# Peak drain field in the pinched-off region of a floating-gate cell

An n-channel floating-gate cell has its source and body at zero potential, its control gate at $V_{CG}$ and its drain at $V_{DS}>0$. The goal is the largest lateral field in the channel. Work with a sheet of paper: at each **Predict** prompt, write your answer before reading on.

## Conventions and premises

The coordinate $y$ runs along the channel towards the drain. The channel potential $V(y)$ is measured from the source, and

$$E(y)=\frac{dV}{dy}>0$$

is the magnitude of the lateral field; its signed component along $y$ is $-E$. The charges $Q_n$ and $Q_a$ are magnitudes per unit area of the electrons and the ionised acceptors. Permittivities $\varepsilon_s$ (semiconductor) and $\varepsilon_{ox}$ (oxide) are absolute, in SI units.

1. The state is steady and uniform across the channel width $W$. The current is electron drift, without generation or recombination.
2. Current and lateral field occupy a layer of depth $x_j$, the junction depth, and $E$ does not vary over that depth.
3. The oxide field is vertical, so the oxide acts as a capacitance per area $C_{ox}=\varepsilon_{ox}/t_{ox}$.
4. The acceptor charge in the layer plus the electric flux density leaving through its floor, $Q_b=Q_a+D_b$, does not depend on $y$.
5. The electron velocity is $v=\mu E/(1+E/E_s)$ for $E\le E_s$, and $v=\mu E_s/2$ for $E\ge E_s$. The two branches agree at $E=E_s$, the saturation field.
6. Between the source and the point where $E=E_s$, the lateral term in Gauss's law is dropped. Beyond that point it is kept.
7. The drain is an equipotential at $V_{DS}$, and the saturated region ends at its edge.

## Step 1: the floating-gate potential

The floating gate carries charge $Q_{FG}$. It couples to the control gate through $C_g$, to the drain through $C_d$, and to grounded nodes through $C_0$. These capacitances are taken as constant, with the channel's share included in $C_0$.

> **Predict:** does raising the drain voltage leave the floating-gate potential $V_F$ unchanged?

The charge on the floating gate is the sum over its capacitors:

$$Q_{FG}=C_g(V_F-V_{CG})+C_d(V_F-V_{DS})+C_0V_F .$$

With $C_T=C_g+C_d+C_0$, $\alpha_g=C_g/C_T$ and $\alpha_d=C_d/C_T$, solving for $V_F$ gives

$$V_F=\alpha_gV_{CG}+\alpha_dV_{DS}+\frac{Q_{FG}}{C_T}.$$

The drain therefore lifts the floating gate by the fraction $\alpha_d$ of its own voltage.

## Step 2: Gauss's law for a slice of the layer

Take a slice of length $dy$, depth $x_j$ and width $W$. Let $D_{ox}$ be the flux density entering it from the oxide.

> **Predict:** which faces of the slice contribute, and with which signs?

The two end faces contribute the difference of $-\varepsilon_sE$, the top contributes $-D_{ox}$, and the floor contributes $+D_b$. The enclosed charge is negative. Dividing by $W\,dy$,

$$-\varepsilon_sx_j\frac{dE}{dy}-D_{ox}+D_b=-(Q_n+Q_a),$$

and hence

$$\varepsilon_sx_j\frac{d^2V}{dy^2}=Q_n+Q_b-D_{ox}.$$

The oxide drops the voltage $V_F-V_0-V$, where the constant $V_0$ collects the flat-band voltage and the surface band bending. Define the threshold voltage, referred to the floating gate, as $V_T=V_0+Q_b/C_{ox}$, and the overdrive as $V_{ov}=V_F-V_T>0$. Then

$$D_{ox}=C_{ox}(V_F-V_0-V)=C_{ox}(V_{ov}-V)+Q_b,$$

and $Q_b$ cancels:

$$\varepsilon_sx_j\frac{d^2V}{dy^2}=Q_n-C_{ox}(V_{ov}-V).\qquad(1)$$

## Step 3: the saturation voltage

Place $y=0$ where $E$ reaches $E_s$, and call the potential there $V_{Dsat}$. The source lies at $y=-L$, so $L$ is the length of the unsaturated section.

In this section premise 6 removes the left side of (1), leaving $Q_n=C_{ox}(V_{ov}-V)$. The current magnitude $I=WQ_nv$ then obeys

$$I\left(1+\frac{E}{E_s}\right)=W\mu C_{ox}(V_{ov}-V)E .$$

Integrate from $-L$ to $0$, using $E\,dy=dV$:

$$I\left(L+\frac{V_{Dsat}}{E_s}\right)=W\mu C_{ox}\left(V_{ov}V_{Dsat}-\frac{V_{Dsat}^2}{2}\right).$$

> **Predict:** both $I$ and $V_{Dsat}$ are unknown. Where does a second equation come from?

It comes from the saturated velocity at $y=0$:

$$I=WC_{ox}(V_{ov}-V_{Dsat})\frac{\mu E_s}{2}.$$

Insert this current and multiply by $2/(W\mu C_{ox})$:

$$(V_{ov}-V_{Dsat})(E_sL+V_{Dsat})=2V_{ov}V_{Dsat}-V_{Dsat}^2 .$$

The squares cancel on expansion, leaving $V_{ov}E_sL=V_{Dsat}(V_{ov}+E_sL)$. Thus

$$V_{Dsat}=\frac{E_sL\,V_{ov}}{V_{ov}+E_sL}.\qquad(2)$$

The coupled potential $V_F$ enters through $V_{ov}$. A saturated region exists when $V_{DS}>V_{Dsat}$, which is assumed from here on.

## Step 4: the equation beyond saturation

> **Predict:** for $y>0$ the velocity is fixed. What does current continuity say about $Q_n$?

Since $I$ and $v$ are both constant, $Q_n$ keeps its value from $y=0$:

$$Q_n=C_{ox}(V_{ov}-V_{Dsat}).$$

Substitution into (1) removes the overdrive:

$$\varepsilon_sx_j\frac{d^2V}{dy^2}=C_{ox}(V-V_{Dsat}).$$

Dividing by $\varepsilon_sx_j$ gives

$$\frac{d^2V}{dy^2}=\frac{V-V_{Dsat}}{\ell^2},\qquad \ell^2=\frac{\varepsilon_s}{\varepsilon_{ox}}\,t_{ox}x_j.\qquad(3)$$

The starting conditions are $V(0)=V_{Dsat}$ and $E(0)=E_s$.

## Step 5: the peak field

> **Predict:** which factor turns both sides of (3) into total derivatives?

Multiply by $2\,dV/dy$:

$$\frac{d}{dy}E^2=\frac{d}{dy}\frac{(V-V_{Dsat})^2}{\ell^2}.$$

Integrating from the saturation point gives

$$E^2=E_s^2+\frac{(V-V_{Dsat})^2}{\ell^2}.$$

The field starts at the positive value $E_s$ and its square never falls below $E_s^2$, so $E$ stays positive and $V$ rises towards the drain. The field therefore peaks at the drain edge, where $V=V_{DS}$:

$$\boxed{E_m=\sqrt{E_s^2+\frac{(V_{DS}-V_{Dsat})^2}{\ell^2}}}\qquad(4)$$

The full profile satisfying (3) and its starting conditions is

$$V=V_{Dsat}+\ell E_s\sinh\frac{y}{\ell},\qquad E=E_s\cosh\frac{y}{\ell}.$$

Setting $V=V_{DS}$ gives the length of the saturated region:

$$\Delta L=\ell\,\operatorname{arsinh}\frac{V_{DS}-V_{Dsat}}{\ell E_s}.$$

## Step 6: what the coupling does

> **Predict:** electrons collect on the floating gate at fixed terminal voltages and fixed $L$. Does $E_m$ rise or fall?

Differentiating (2) gives

$$s=\frac{dV_{Dsat}}{dV_{ov}}=\left(\frac{E_sL}{V_{ov}+E_sL}\right)^2,\qquad 0<s<1.$$

By the chain rule,

$$\frac{\partial E_m}{\partial Q_{FG}}=-\frac{s}{C_T}\,\frac{V_{DS}-V_{Dsat}}{\ell^2E_m}<0.$$

Added electrons make $Q_{FG}$ more negative, so $E_m$ rises. For a change of drain voltage at fixed $L$, $V_{CG}$ and $Q_{FG}$,

$$\frac{\partial E_m}{\partial V_{DS}}=\frac{V_{DS}-V_{Dsat}}{\ell^2E_m}\,(1-\alpha_ds).$$

The factor $1-\alpha_ds$ is the part of the drain-voltage increase that remains after the coupled rise of $V_{Dsat}$.

## Numerical illustration: a model EPROM cell

The cell has an oxide of 30 nm, junctions of 400 nm and a drain voltage of 8 V. Its floating gate is uncharged, $Q_{FG}=0$. The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Relative permittivity of the semiconductor | 12 |
| Relative permittivity of the oxide | 4 |
| Control-gate voltage $V_{CG}$ | 12 V |
| Control-gate coupling $\alpha_g$ | 0.6 |
| Drain coupling $\alpha_d$ | 0.1 |
| Threshold voltage $V_T$ | 1 V |
| Saturation field $E_s$ | 4 × 10⁴ V/cm |
| Unsaturated length $L$ | 1000 nm |

> **Predict:** in which order must the quantities be calculated?

Start with the gate, since its potential fixes the saturation voltage:

- Floating-gate potential: $V_F=\alpha_gV_{CG}+\alpha_dV_{DS}=$ 8 V.
- Overdrive: $V_{ov}=V_F-V_T=$ 7 V.
- Saturation voltage from (2): $V_{Dsat}=$ 2.55 V, which is below $V_{DS}$ as required.
- Decay length from (3): $\ell=$ 190 nm.
- Voltage term in (4): $(V_{DS}-V_{Dsat})/\ell=$ 2.87 × 10⁵ V/cm.

The saturated region is $\Delta L=$ 507 nm long, so the channel length from source to drain edge is $L+\Delta L=$ 1510 nm. Combining the voltage term with $E_s$ in (4), the peak drain field of this model cell is

$E_m=$ **2.90 × 10⁵ V/cm**.

Drain voltage $V_{DS}$ is varied in the plot of the peak field (4), with $L$ held at 1000 nm, $V_{CG}$ at 12 V, $Q_{FG}=0$ and the other cell parameters as above. Just above saturation $E_m$ lies close to $E_s$; at higher drain voltage it approaches the voltage term $(V_{DS}-V_{Dsat})/\ell$ from above.

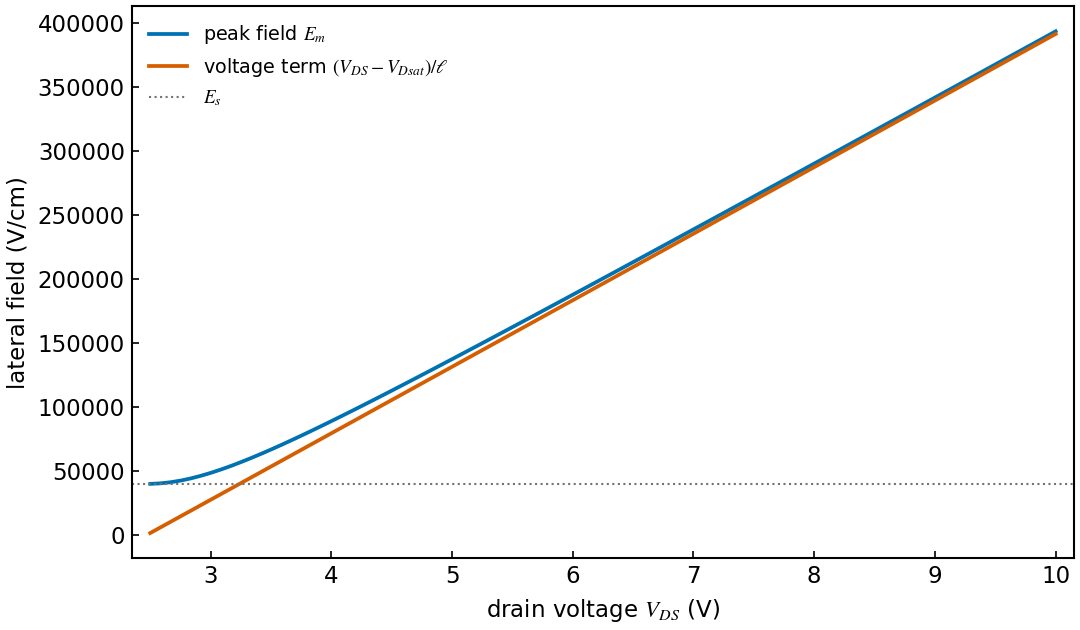

